# Appendix: Beyond the linear ellipsometric response to a residual film

The linear response of an ellipsometer to a residual film of thickness $d$ assumes $d\ll\lambda$. This appendix locates that assumption in the derivation, derives the first correction when it is dropped, and evaluates the correction for a fluorocarbon residue on silicon.

## Conventions and linear result

Light of vacuum wavelength $\lambda$ falls from vacuum at angle $\phi$ on a film of permittivity $\epsilon_f$ on a thick substrate of permittivity $\epsilon_s$. The media are homogeneous, isotropic and nonmagnetic, with flat parallel interfaces. Fields vary as $e^{-i\omega t}$, so absorption gives a positive imaginary part of the permittivity. Write

$$k_0=\frac{2\pi}{\lambda},\quad S=\sin^2\phi,\quad C=\cos^2\phi,\quad q_j=\sqrt{\epsilon_j-S},\quad P=\epsilon_sC-S,$$

with $\mathrm{Im}\,q_j\ge 0$. The measured ratio is $\rho=r_p/r_s=\tan\Psi\,e^{i\Delta}$, and

$$L=\ln\rho(d)-\ln\rho(0)$$

is its logarithmic change due to the film. Here $r_p$ is the ratio of magnetic amplitudes; the opposite sign convention for $r_p$ leaves $L$ unchanged. The linear result, derived below, is

$$L_1=\frac{4\pi i d}{\lambda}\,\frac{\epsilon_s(\epsilon_f-1)(\epsilon_s-\epsilon_f)\cos\phi\,\sin^2\phi}{\epsilon_f(\epsilon_s-1)(\epsilon_s\cos^2\phi-\sin^2\phi)} .$$

## Where the assumption enters

Let $z$ point into the substrate, with the film between $z=0$ and $z=d$. Let $U$ be the transverse electric field with $b=1$ for s polarization, and the transverse magnetic field with $b=\epsilon_f$ for p polarization. In the film, Maxwell's equations give $U''=-k_0^2q_f^2U$. The quantity $Y=U'/(ik_0bU)$ therefore obeys

$$\frac{dY}{dz}=ik_0\,(a-bY^2),\qquad a=\frac{q_f^2}{b}.$$

With $b$ taken as the local value in each medium, $Y$ is continuous across the interfaces, because the tangential fields are. The substrate carries an outgoing wave alone, which fixes $Y(d)=Y_s$, with $Y_s=q_s$ for s and $Y_s=q_s/\epsilon_s$ for p. In the vacuum, the incident and reflected waves give

$$r=\frac{\cos\phi-Y(0)}{\cos\phi+Y(0)} .$$

Up to this point $d$ is arbitrary. The assumption enters when $Y(0)$ is replaced by one linear step back from the substrate, and $\ln r$ by its tangent at $Y_s$.

## The second-order term

Differentiating the equation for $Y$ once more gives $Y''=2k_0^2bY(a-bY^2)$. With $G=a-bY_s^2$,

$$Y(0)=Y_s-ik_0d\,G+(k_0d)^2\,bY_sG+O(d^3).$$

The derivatives of $\ln r$ with respect to $Y$ at $Y_s$ are $-2\cos\phi/D$ and $-4\cos\phi\,Y_s/D^2$, where $D=C-Y_s^2$. With $g=G/D$, collecting powers of $d$ gives, for each polarization,

$$\ln\frac{r(d)}{r(0)}=2ik_0d\cos\phi\;g+2(k_0d)^2\cos\phi\;Y_s\,g\,(g-b)+O(d^3).$$

The second-order part has two sources: the curvature of $Y$ across the film supplies the term with $b$, and the curvature of the logarithm supplies the term with $g^2$.

For s polarization,

$$g_s=\frac{\epsilon_s-\epsilon_f}{\epsilon_s-1},\qquad g_s-1=-\frac{\epsilon_f-1}{\epsilon_s-1}.$$

For p polarization, $D=(\epsilon_s-1)P/\epsilon_s^2$, and hence

$$g_p=\frac{(\epsilon_s-\epsilon_f)\,[\epsilon_s\epsilon_f-S(\epsilon_s+\epsilon_f)]}{\epsilon_f(\epsilon_s-1)P},$$

$$g_p-\epsilon_f=-\frac{\epsilon_s^2(\epsilon_f-1)(\epsilon_fC-S)}{\epsilon_f(\epsilon_s-1)P}.$$

The difference $g_p-g_s$ reproduces $L_1$. The difference of the second-order terms, divided by $L_1$, is

$$\boxed{\frac{L_2}{L_1}=-ik_0d\,\kappa,\qquad \kappa=\frac{q_s\,M}{\epsilon_f\epsilon_s(\epsilon_s-1)P}}$$

with

$$M=\epsilon_s\epsilon_f(2\epsilon_s-\epsilon_s\epsilon_f-\epsilon_f)+S\left[\epsilon_s^2(\epsilon_f^2-\epsilon_f-1)+\epsilon_s\epsilon_f(\epsilon_f-1)+\epsilon_f^2\right].$$

## What the correction changes

Since $\ln\rho=\ln\tan\Psi+i\Delta$, the real part of $L$ is the change of $\ln\tan\Psi$ and the imaginary part is the change of $\Delta$.

For real permittivities with $\epsilon_s>1$, $\kappa$ is real. Then $L_1$ is imaginary and $L_2$ is real: the film changes $\Delta$ at first order and $\tan\Psi$ at second order. In general,

$$|L|=|L_1|\left[1+k_0d\,\mathrm{Im}\,\kappa+O(k_0^2d^2)\right],$$

so the linear correction to the modulus vanishes for transparent media, although $L_2$ itself need not vanish.

The second term is small against the first when $k_0d\,|\kappa|\ll1$. The condition $d\ll\lambda$ does not secure this at every angle. For real permittivities, $\kappa$ diverges as $\phi$ approaches the Brewster angle of the bare substrate, where $P=0$, unless $M$ vanishes there too.

## Size for a residue on silicon

Take a film of 3 nm at $\lambda=$ 632.8 nm and $\phi=$ 65°. The model uses an assumed film permittivity $\epsilon_f=$ 2 and an assumed substrate permittivity with real part 15 and imaginary part 0.15. The numbers below belong to this model.

Here $k_0d=$ 0.0298 and $|\kappa|=$ 0.737, so the second-order term has 2.20 percent of the magnitude of the first. The last row of the table comes from the full reflection coefficients of the film, without expansion in $d$.

| Contribution | Change of $\ln\tan\Psi$ | Change of $\Delta$ (degrees) |
|---|---|---|
| First order, $L_1$ | 2.79 × 10⁻⁴ | 4.44 |
| Second order, $L_2$ | 0.00170 | −0.00113 |
| Sum $L_1+L_2$ | 0.00198 | 4.44 |
| Full film | 0.00198 | 4.44 |

The two ellipsometric angles respond differently. In $\ln\tan\Psi$ the second-order contribution is 6.10 times the first-order one, which here comes from substrate absorption alone. The modulus $|L|$ of the full film differs from $|L_1|$ by −0.095 percent.

The consequence for an end-point reading follows by inverting the linear formula. Applied to the full-film change of $\Delta$, it returns a thickness of 2.996 nm. Applied to the full-film change of $\ln\tan\Psi$, it returns 21.3 nm for the same film.

Because the real part of $L_1$ grows as $d$ and that of $L_2$ as $d^2$, the two are equal at

$$d_\times=d\,\frac{\mathrm{Re}\,L_1}{\mathrm{Re}\,L_2},$$

which is 0.491 nm in this model. The film considered is thicker than $d_\times$, so a thickness estimate from $\tan\Psi$ needs the second-order term, even though that term is a small fraction of $|L|$.

The change of $\ln\tan\Psi$ is plotted against the film thickness $d$ on logarithmic axes, for the full film and for the first- and second-order terms separately, with $\lambda=$ 632.8 nm, $\phi=$ 65°, $\epsilon_f=$ 2 and $\epsilon_s=$ 15 + 0.15$i$ held fixed. The two terms cross at $d_\times$, and the full-film curve passes from close to the first-order line at small thickness to close to the steeper second-order line at large thickness.

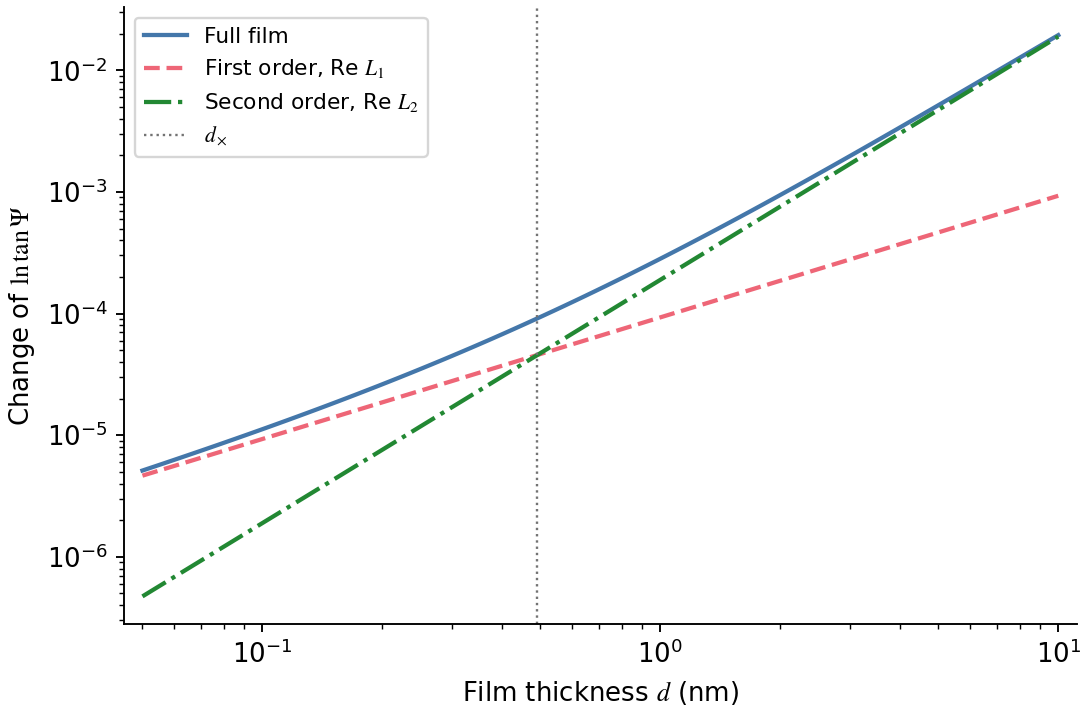

